# How many oxygen atoms does it take to burn off a surface ligand in plasma ALD, and what minimum plasma time follows?

## Question

I am modelling the oxygen-plasma step in the atomic layer deposition (ALD) of HfO₂ from Hf[N(CH₃)₂]₄. After the precursor pulse my surface carries dimethylamido ligands, and the plasma is meant to replace each of them by an OH group. I can estimate the flux of O atoms onto the wafer, but I have no rate constants and no list of elementary reactions.

Can I still say how many O atoms one ligand consumes, and put a lower limit on the plasma time? I would like the argument for a general ligand $\mathrm{C}_x\mathrm{H}_y\mathrm{N}_z$, with the assumptions spelled out. Where do the atoms that bounce off or recombine enter, and how is the ligand density related to the growth per cycle?

## Answer

Conservation of the elements fixes the demand once the initial surface, the final surface and the gaseous products are specified. If a ligand becomes one surface OH group plus CO₂, H₂O and N₂, it consumes $2x+(y+1)/2$ oxygen atoms. The surface cannot take up more atoms than strike it, and this turns the count into a lower bound on the time. The steps follow.

### 1. Premises

**P1, initial state.** At time $t=0$ a flat surface carries $N_\mathrm{L}$ ligands per unit area. Each ligand L has the composition $\mathrm{C}_x\mathrm{H}_y\mathrm{N}_z$ with $y\ge1$, contains no oxygen, and is attached by one single bond to a metal atom M of the film.

**P2, final state.** The plasma step is complete when each ligand has been replaced by one OH group on the metal. Everything else in and on the film has the same composition at the end as at the start. In particular, the underlying film is neither a source nor a store of oxygen.

**P3, products.** The carbon, hydrogen and nitrogen that leave the surface do so as CO₂, H₂O and N₂.

**P4, oxidant.** O atoms are the sole oxidant, and there is no net uptake of any other species from the gas. An arriving O atom may leave again, either as an atom or as half of an O₂ molecule. The net flux of O₂ is zero or directed away from the surface.

**P5, flux.** The flux $\Gamma_\mathrm{O}$ is the number of O atoms that strike unit area in unit time. It counts every arrival, whether the atom reacts or not.

Stoichiometric coefficients are averages per ligand, so they may be fractions.

### 2. The element balance

By P1 to P4 the net reaction has the form

$$
\text{M–C}_x\text{H}_y\text{N}_z+\nu\,\mathrm{O}\;\longrightarrow\;\text{M–OH}+a\,\mathrm{CO_2}+b\,\mathrm{H_2O}+c\,\mathrm{N_2}. \tag{1}
$$

Atoms that leave again as O or O₂ appear on both sides and have been cancelled, so $\nu$ is the net number consumed. The metal is already balanced. Each of the other four elements gives one equation:

$$
\begin{aligned}
\text{carbon:}&\quad x=a,\\
\text{hydrogen:}&\quad y=1+2b,\\
\text{nitrogen:}&\quad z=2c,\\
\text{oxygen:}&\quad \nu=1+2a+b.
\end{aligned} \tag{2}
$$

The 1 in the hydrogen line and the 1 in the oxygen line are the two atoms of the OH group that stays behind. The first three equations contain one unknown each and give

$$
a=x,\qquad b=\frac{y-1}{2},\qquad c=\frac{z}{2}.
$$

Inserting these into the oxygen line gives the unique solution for the demand:

$$
\boxed{\;\nu=1+2x+\frac{y-1}{2}=2x+\frac{y+1}{2}\;} \tag{3}
$$

The three terms in the middle expression are the oxygen in the surface OH group, in the carbon dioxide and in the water. The nitrogen count $z$ drops out because N₂ contains no oxygen.

The condition $y\ge1$ is the condition $b\ge0$. For $y=0$ the ligand could not supply the hydrogen of the OH group, and the balance would require water to be taken from the gas, contrary to P4.

Oxidation numbers give a check on (3). Assign $+1$ to hydrogen and $-2$ to bound oxygen, and treat both L and OH as singly charged anions, so that the metal keeps its oxidation number. The oxidation numbers of the ligand's atoms then add up to $-1$ at the start. At the end the same atoms are carbon at $+4$, hydrogen at $+1$ and nitrogen at $0$, which add up to $4x+y$. The ligand has given up $4x+y+1$ electrons. Each O atom goes from $0$ to $-2$ and accepts two, so $\nu=(4x+y+1)/2$, in agreement with (3).

The dimethylamido ligand N(CH₃)₂ has $x=2$, $y=6$ and $z=1$, hence $\nu=15/2$. For two ligands the coefficients are whole numbers:

$$
2\,\text{M–N(CH}_3)_2+15\,\mathrm{O}\;\longrightarrow\;2\,\text{M–OH}+4\,\mathrm{CO_2}+5\,\mathrm{H_2O}+\mathrm{N_2}. \tag{4}
$$

### 3. Why the mechanism does not enter

To include intermediates, reflection and recombination, we follow one conserved quantity through the plasma step. Give any group of atoms, with $n_\mathrm{C}$ carbon atoms, $n_\mathrm{H}$ hydrogen atoms and so on, the weight

$$
w=\lambda_\mathrm{C}n_\mathrm{C}+\lambda_\mathrm{H}n_\mathrm{H}+\lambda_\mathrm{N}n_\mathrm{N}-n_\mathrm{O}.
$$

Every chemical reaction conserves each atom count separately, so it conserves the total weight for any choice of the constants $\lambda$. Choose them so that the three products of P3 have weight zero. For CO₂ this requires $\lambda_\mathrm{C}-2=0$, for H₂O it requires $2\lambda_\mathrm{H}-1=0$, and for N₂ it requires $2\lambda_\mathrm{N}=0$. Thus

$$
w=2n_\mathrm{C}+\tfrac12 n_\mathrm{H}-n_\mathrm{O}. \tag{5}
$$

The species of the problem have these weights:

| Species | Weight $w$ |
|---|---|
| ligand $\mathrm{C}_x\mathrm{H}_y\mathrm{N}_z$ | $2x+y/2$ |
| surface OH | $-1/2$ |
| O | $-1$ |
| O₂ | $-2$ |
| CO₂, H₂O, N₂ | $0$ |

Let $W(t)$ be the total weight per unit area of the film and everything adsorbed on it. Reactions among surface species leave $W$ unchanged, whatever intermediates they form. It changes when atoms cross the boundary between surface and gas, and by P3 and P4 there are four contributions:

- An arriving O atom changes the weight by $-1$.
- A departing O atom changes it by $+1$. Call the flux of these atoms $J_\mathrm{O}$.
- A departing O₂ molecule changes it by $+2$. Call their net outward flux $J_{\mathrm{O}_2}$.
- A molecule of CO₂, H₂O or N₂ changes it by zero.

Adding the contributions,

$$
\frac{dW}{dt}=-\Gamma_\mathrm{O}+J_\mathrm{O}+2J_{\mathrm{O}_2}. \tag{6}
$$

Let the step be complete at time $t$. Define the incident fluence and the returned fluence, both in O atoms per unit area, by

$$
\Phi=\int_0^t\Gamma_\mathrm{O}\,dt',\qquad \Phi_\mathrm{ret}=\int_0^t\left(J_\mathrm{O}+2J_{\mathrm{O}_2}\right)dt'.
$$

Integration of (6) gives $W(t)-W(0)=-\Phi+\Phi_\mathrm{ret}$. The same difference follows from P1 and P2: on unit area, $N_\mathrm{L}$ ligands have been replaced by $N_\mathrm{L}$ OH groups and the rest is unchanged. Therefore

$$
W(t)-W(0)=N_\mathrm{L}\left[-\frac12-\left(2x+\frac y2\right)\right]=-\nu N_\mathrm{L}.
$$

Equating the two expressions yields

$$
\Phi=\nu N_\mathrm{L}+\Phi_\mathrm{ret}. \tag{7}
$$

No rate constant and no sequence of steps was used to obtain (7). Reflection and recombination are both contained in $\Phi_\mathrm{ret}$. They raise the number of atoms that must be supplied and leave the number consumed by the ligands unchanged.

### 4. The bound on the plasma time

The flux $J_\mathrm{O}$ counts departing atoms and cannot be negative. By P4, $J_{\mathrm{O}_2}$ is not negative either. Hence $\Phi_\mathrm{ret}\ge0$, and (7) gives

$$
\Phi\ge\nu N_\mathrm{L}.
$$

For a constant flux, $\Phi=\Gamma_\mathrm{O}t$, and division by $\Gamma_\mathrm{O}$ gives the result:

$$
\boxed{\;t\ge t_\mathrm{min}=\frac{N_\mathrm{L}}{\Gamma_\mathrm{O}}\left[2x+\frac{y+1}{2}\right]\;} \tag{8}
$$

Its range of validity is P1 to P5. If the flux varies during the step, (8) holds with $\Gamma_\mathrm{O}$ replaced by its time average $\Phi/t$. From here on the flux is taken to be constant.

By (7), equality in (8) means $\Phi_\mathrm{ret}=0$: every arriving atom is taken up until the last ligand is gone. The premises allow this case, so no larger bound follows from them.

The argument extends to an unfinished step. Suppose that a fraction $f$ of the ligands has been converted and the others are intact. The change in $W$ is then $-f\nu N_\mathrm{L}$, and the same steps give

$$
t\ge f\,t_\mathrm{min}. \tag{9}
$$

### 5. A necessary time need not be a sufficient one

A simple rate model shows how the bound relates to a self-limiting saturation curve. Let $\theta$ be the fraction of ligands still present. Add two assumptions to P1 to P5. First, an arriving O atom is taken up with probability $s\theta$, where $s$ is a constant with $0<s\le1$. Second, partly oxidised ligands do not accumulate, so that one ligand disappears for every $\nu$ atoms taken up.

The uptake per unit area and time is $s\theta\Gamma_\mathrm{O}$, and so

$$
\nu N_\mathrm{L}\frac{d\theta}{dt}=-s\,\theta\,\Gamma_\mathrm{O}.
$$

With $t_\mathrm{min}=\nu N_\mathrm{L}/\Gamma_\mathrm{O}$ this reads $d\theta/dt=-s\theta/t_\mathrm{min}$. The solution with $\theta(0)=1$ is $\theta=\exp(-st/t_\mathrm{min})$. The time at which a residual fraction $\varepsilon$ remains, with $0<\varepsilon<1$, is therefore

$$
t_\varepsilon=\frac{t_\mathrm{min}}{s}\ln\frac1\varepsilon. \tag{10}
$$

To compare this with (9), note that $1/u>1$ for $0<u<1$, which gives

$$
\ln\frac1\varepsilon=\int_\varepsilon^1\frac{du}{u}>1-\varepsilon.
$$

Together with $s\le1$ this gives $t_\varepsilon>(1-\varepsilon)\,t_\mathrm{min}$, as (9) requires for $f=1-\varepsilon$. The fraction of the incident atoms that has been used up to that time is

$$
\eta=\frac{(1-\varepsilon)\,\nu N_\mathrm{L}}{\Gamma_\mathrm{O}t_\varepsilon}=\frac{s\,(1-\varepsilon)}{\ln(1/\varepsilon)}<s. \tag{11}
$$

In this model the stoichiometry sets the time scale $t_\mathrm{min}$, and the kinetics multiply it by $\ln(1/\varepsilon)/s$.

### 6. What the premise on the products does

Relax P3 and let further species $j$ leave the surface, $m_j$ molecules of each per ligand, with weights $w_j$ from (5). Each such molecule removes the weight $w_j$. The integrated balance becomes

$$
-\nu N_\mathrm{L}=-\Phi+\Phi_\mathrm{ret}-N_\mathrm{L}\sum_j m_jw_j,
$$

where $\nu$ is still the number defined by (3). The net demand per ligand is now

$$
\nu'=\frac{\Phi-\Phi_\mathrm{ret}}{N_\mathrm{L}}=\nu-\sum_j m_jw_j. \tag{12}
$$

Products of negative weight raise the demand, and products of positive weight lower it. Three cases for the dimethylamido ligand follow from (12).

**Nitrogen leaves as NO.** The weight of NO is $-1$ and there is one molecule per ligand, so $\nu'=17/2$.

**Carbon leaves as CO.** The weight of CO is $+1$ and there are two molecules per ligand, so $\nu'=11/2$.

**Some ligands leave as dimethylamine.** Let water formed from one ligand react with another according to $\text{M–L}+\mathrm{H_2O}\to\text{M–OH}+\mathrm{HL}$. The amine HL is $\mathrm{C_2H_7N}$ and has weight $15/2$. If a fraction $q$ of the ligands leaves in this way, then $\nu'=\tfrac{15}{2}(1-q)$. The ligands that burn make $\tfrac52(1-q)$ water molecules per initial ligand, and the others consume $q$. With no water supplied from the gas, $q\le\tfrac52(1-q)$, that is $q\le5/7$. At this limit the net reaction is

$$
7\,\text{M–L}+15\,\mathrm{O}\;\longrightarrow\;7\,\text{M–OH}+4\,\mathrm{CO_2}+\mathrm{N_2}+5\,\mathrm{HL},
$$

with $\nu'=15/7$.

In all three cases the O atoms are the sole source of oxygen, so P4 by itself does not fix the demand. The bound (8) remains valid when $\sum_j m_jw_j\le0$. When the sum is positive, the bound that follows from the balance is $t\ge\nu'N_\mathrm{L}/\Gamma_\mathrm{O}$. The remaining sections use P3 as stated.

### 7. The same count in a hole

Consider a cylindrical hole of diameter $d$ and depth $\ell$ with a flat bottom. Let its side wall and bottom carry the ligand density $N_\mathrm{L}$, and let the flux $\Gamma_\mathrm{O}$ enter through its mouth. Assume that the hole contains no O atoms at $t=0$ and that none are generated inside it.

The inner area is $\pi d\ell+\pi d^2/4$, and by (7) each unit of it takes up $\nu N_\mathrm{L}$ atoms. An atom may strike the wall many times, but it ends in OH, CO₂ or H₂O at most once, and it must have entered through the mouth of area $\pi d^2/4$. Completion therefore requires

$$
\Gamma_\mathrm{O}\,t\,\frac{\pi d^2}{4}\ge\nu N_\mathrm{L}\left(\pi d\ell+\frac{\pi d^2}{4}\right),
$$

or

$$
t\ge t_\mathrm{hole}=\left(1+\frac{4\ell}{d}\right)t_\mathrm{min}. \tag{13}
$$

No law of transport inside the hole was needed. As in (9), if a fraction $f$ of the ligands in the hole has been converted and the others are intact, then $f\le t/t_\mathrm{hole}$.

### 8. Ligand density and flux for HfO₂ growth

To relate $N_\mathrm{L}$ to the growth per cycle, adopt the following model of the precursor step. A molecule HfL₄ reacts with $p$ surface OH groups on average and releases one amine for each:

$$
p\,\text{M–OH}+\mathrm{HfL_4}\;\longrightarrow\;(\text{M–O})_p\mathrm{HfL}_{4-p}+p\,\mathrm{HL}.
$$

Assume that this is the sole reaction that consumes OH groups, that (1) is the sole reaction that creates them, and that growth is steady, so that the OH density is the same at the start of successive cycles.

Let $N_\mathrm{Hf}$ hafnium atoms be deposited per unit area in one cycle. The precursor step removes $pN_\mathrm{Hf}$ OH groups and leaves $(4-p)N_\mathrm{Hf}$ ligands. By P2 the plasma step turns these into $(4-p)N_\mathrm{Hf}$ new OH groups. Steady growth requires $p=4-p$, so $p=2$.

Each hafnium atom thus brings two ligands into the plasma step and binds two oxygen atoms into the film, which is the composition HfO₂. Adding the precursor step to (4) gives the reaction for a whole cycle:

$$
\mathrm{Hf[N(CH_3)_2]_4}+15\,\mathrm{O}\;\longrightarrow\;\mathrm{HfO_2}+2\,\mathrm{HN(CH_3)_2}+4\,\mathrm{CO_2}+5\,\mathrm{H_2O}+\mathrm{N_2}.
$$

Of the 15 oxygen atoms consumed per hafnium atom, 2 stay in the film, 8 leave in carbon dioxide and 5 leave in water.

If the film contains $\rho$ hafnium atoms per unit volume and grows by a thickness $g$ per cycle, then $N_\mathrm{Hf}=\rho g$ and

$$
N_\mathrm{L}=2\rho g. \tag{14}
$$

For the flux, assume that the atoms moving towards the surface have the Maxwell distribution of a gas with number density $n$ and temperature $T$. Let $m$ be the mass of an O atom, $k_\mathrm{B}$ the Boltzmann constant and $v$ the velocity component towards the surface. Atoms with a given $v$ arrive at a rate equal to their density times $v$, so

$$
\Gamma_\mathrm{O}=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_\mathrm{B}T}}\;e^{-mv^2/2k_\mathrm{B}T}\,dv=n\sqrt{\frac{k_\mathrm{B}T}{2\pi m}}. \tag{15}
$$

Inserting (14), (15) and $\nu=15/2$ into (8) gives

$$
t_\mathrm{min}=\frac{15\,\rho g}{n}\sqrt{\frac{2\pi m}{k_\mathrm{B}T}}. \tag{16}
$$

### 9. Numerical illustration

Take a model HfO₂ process with an assumed growth per cycle of $g$ = 0.1 nm and an assumed hafnium density of $\rho$ = 30 nm⁻³. For the plasma, assume an O-atom density of $n$ = 10¹³ cm⁻³ and a gas temperature of $T$ = 400 K. The mass of an O atom is $m$ = 16 amu. The results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| hafnium atoms per cycle | $\rho g$ | 3 nm⁻² |
| ligand density | $N_\mathrm{L}=2\rho g$ | 6 nm⁻² |
| O atoms per ligand | $\nu$, from (3) | 7.5 |
| minimum fluence | $\nu N_\mathrm{L}$ | 4.50 × 10¹⁵ cm⁻² |
| O-atom flux | $\Gamma_\mathrm{O}$, from (15) | 1.82 × 10¹⁷ cm⁻² s⁻¹ |
| minimum plasma time | $t_\mathrm{min}$, from (16) | 24.7 ms |

On a flat surface, no mechanism that satisfies P1 to P5 completes the step in less than **24.7 ms**.

In the rate model of section 5, with an assumed uptake probability $s$ = 0.1, equation (10) gives 1.14 s to reach a residual ligand fraction $\varepsilon$ = 0.01. By (11), the ligands have then consumed 2.1 % of the incident atoms.

For a hole with $\ell/d$ = 30, the inner area is 121 times the area of the mouth, and (13) requires at least 2.99 s. This is longer than the 1.14 s found for the flat surface. A plasma step of that flat-surface duration can convert at most 38 % of the dimethylamido ligands in the hole, even if every O atom that enters is used.

The saturation curves of the rate model stay below the flat-surface bound (9) at all times, even for $s=1$. The plot shows them as the converted fraction $f=1-\theta$ against the plasma time on a logarithmic axis, with $N_\mathrm{L}$ and $\Gamma_\mathrm{O}$ fixed at the values in the table. The bound for the hole with $\ell/d$ = 30 is the flat-surface bound shifted to times 121 times longer, so it is still at 38 % at $t_\varepsilon$, when the flat surface with $s$ = 0.1 has reached 99 %.

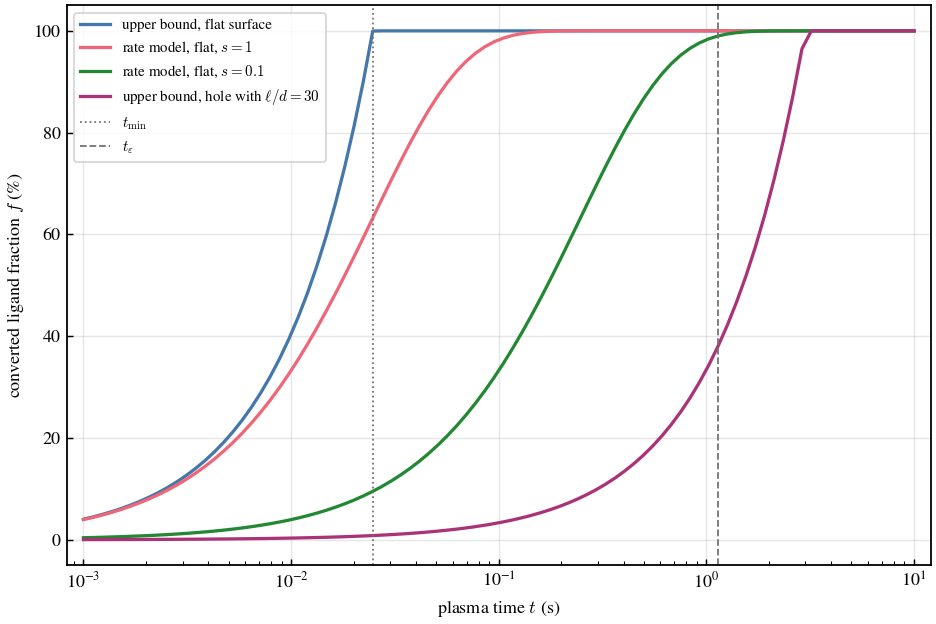

